How far apart must the source and drain be? The independent-ends assumption behind the threshold maximum

Implant damage at the source and drain releases interstitials during annealing. In this model they pile up channel dopant and raise the threshold voltage of an n-channel transistor, while the electrostatic influence of the two junctions lowers it. Let ΔV_t be the shift relative to a long channel, L the gate length, λ the range of the pile-up and ℓ the electrostatic range, with λ > ℓ. The mid-channel point sets the threshold, and the drain bias is small, so both ends are equivalent. The simple model is

ΔV_t = 2[A exp(−L/2λ) − B exp(−L/2ℓ)], with A, B > 0.

Setting its derivative to zero gives (A/λ) exp(−L/2λ) = (B/ℓ) exp(−L/2ℓ), and hence

L₀ = 2 ln(Bλ/(Aℓ)) / κ, with κ = 1/ℓ − 1/λ.

For Bλ > Aℓ this length is positive. The slope is positive below L₀ and negative above it, so L₀ is the maximum.

Where the assumption enters

Each contribution in the simple model is the sum of two equal tails, each calculated as if the other end of the channel were infinitely far away. To see what this leaves out, let u(x) be the local threshold shift due to pile-up, taken as proportional to the interstitial excess. In steady state, with diffusivity D and first-order loss rate k, the excess obeys

λ² u″ = u, with λ = √(D/k).

Let the damaged regions hold u = A at x = 0 and x = L. A lone source gives A exp(−x/λ), and a lone drain gives A exp(−(L−x)/λ). Their sum at mid-channel is twice A exp(−L/2λ), as in the simple model. At x = 0, however, the sum is A(1 + exp(−L/λ)) instead of A. Each tail disturbs the value held at the opposite end.

The solution that meets both end conditions is

u(x) = A cosh((x − L/2)/λ) / cosh(L/2λ).

Its mid-channel value is A/cosh(L/2λ). Let the electrostatic barrier lowering obey the same type of equation, with range ℓ and the value B held at both ends. Then

ΔV_t = A/cosh(L/2λ) − B/cosh(L/2ℓ).

The first correction

Define p = exp(−L/λ) and q = exp(−L/ℓ). These are the fractions of each tail that reach the opposite end. Since 1/cosh z = 2 exp(−z)/(1 + exp(−2z)), the first correction multiplies the pile-up term of the simple model by (1 − p) and the electrostatic term by (1 − q).

Differentiation turns these factors into (1 − 3p) and (1 − 3q), because p exp(−L/2λ) = exp(−3L/2λ) decays three times as fast as the tail itself. The condition for the maximum becomes

(A/λ) exp(−L/2λ) (1 − 3p) = (B/ℓ) exp(−L/2ℓ) (1 − 3q).

Take logarithms and keep terms of first order in p and q:

κL/2 = ln(Bλ/(Aℓ)) + 3(p − q).

To this order p and q can be evaluated at L₀, which gives p₀ and q₀. The maximum therefore moves by

δL = 6(p₀ − q₀)/κ.

Because λ > ℓ and L₀ > 0, p₀ exceeds q₀ and the shift is towards longer gates. The correction weakens the downward slope of the pile-up term more than the upward slope of the electrostatic term, so the threshold keeps rising beyond L₀.

What a larger damage dose does

Consider a model transistor with assumed values λ = 60 nm, ℓ = 20 nm, B = 0.6 V and an initial A = 0.05 V. A larger source-drain damage dose doubles A to 0.100 V, while B, λ and ℓ are held fixed.

Before doubling:
L₀ = 215 nm
δL = 5.00 nm

After doubling:
L₀ = 173 nm
p₀ = 0.0556
q₀ = 1.71 × 10⁻⁴
δL = 9.97 nm, or 5.75 percent of L₀

The larger dose thus shortens L₀ by 41.6 nm and makes the correction larger by a factor of 2.00. The reason follows from inserting L₀ into p:

p₀ = (Aℓ/(Bλ))^(2ℓ/(λ−ℓ)).

For these ranges, doubling A multiplies p₀ by a factor of 2. A stronger pile-up puts the maximum at a shorter gate, where more of each tail reaches the opposite end.

Solving the stationarity condition with the full cosh expressions puts the maximum after doubling at 182 nm, a shift of 8.58 nm from L₀. The first-order result has the right sign and overestimates this shift by 1.39 nm. For this model transistor, the corrected estimate L₀ + δL = 183 nm is closer to the full solution than L₀ alone.

How does the error of the independent-ends estimate change as the pile-up grows? The plot shows the gate length at the threshold maximum against A in the three treatments, with λ = 60 nm, ℓ = 20 nm and B = 0.6 V held fixed. All three lengths fall as A increases, while the full solution stays between L₀ and L₀ + δL and moves further away from both.

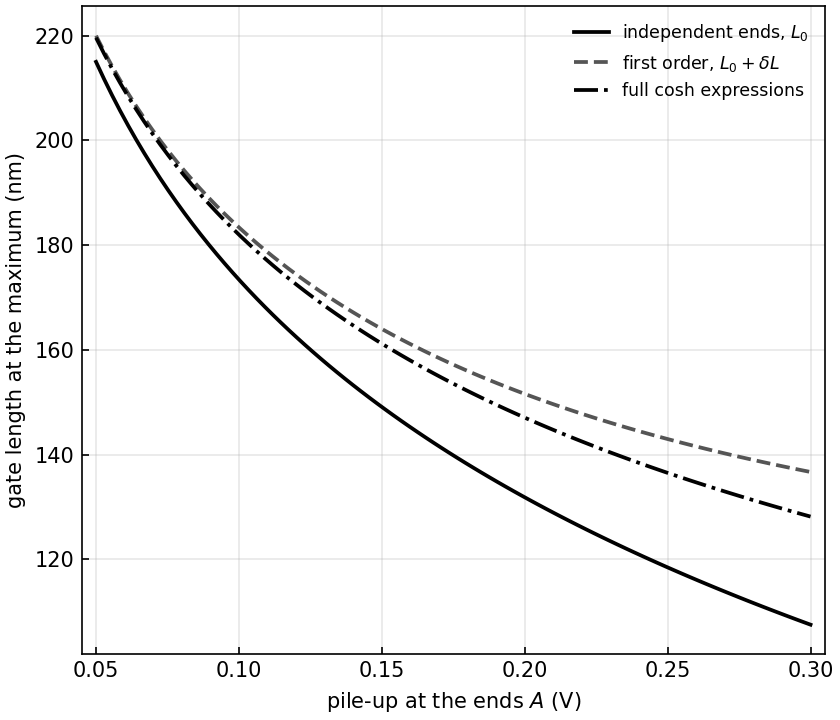

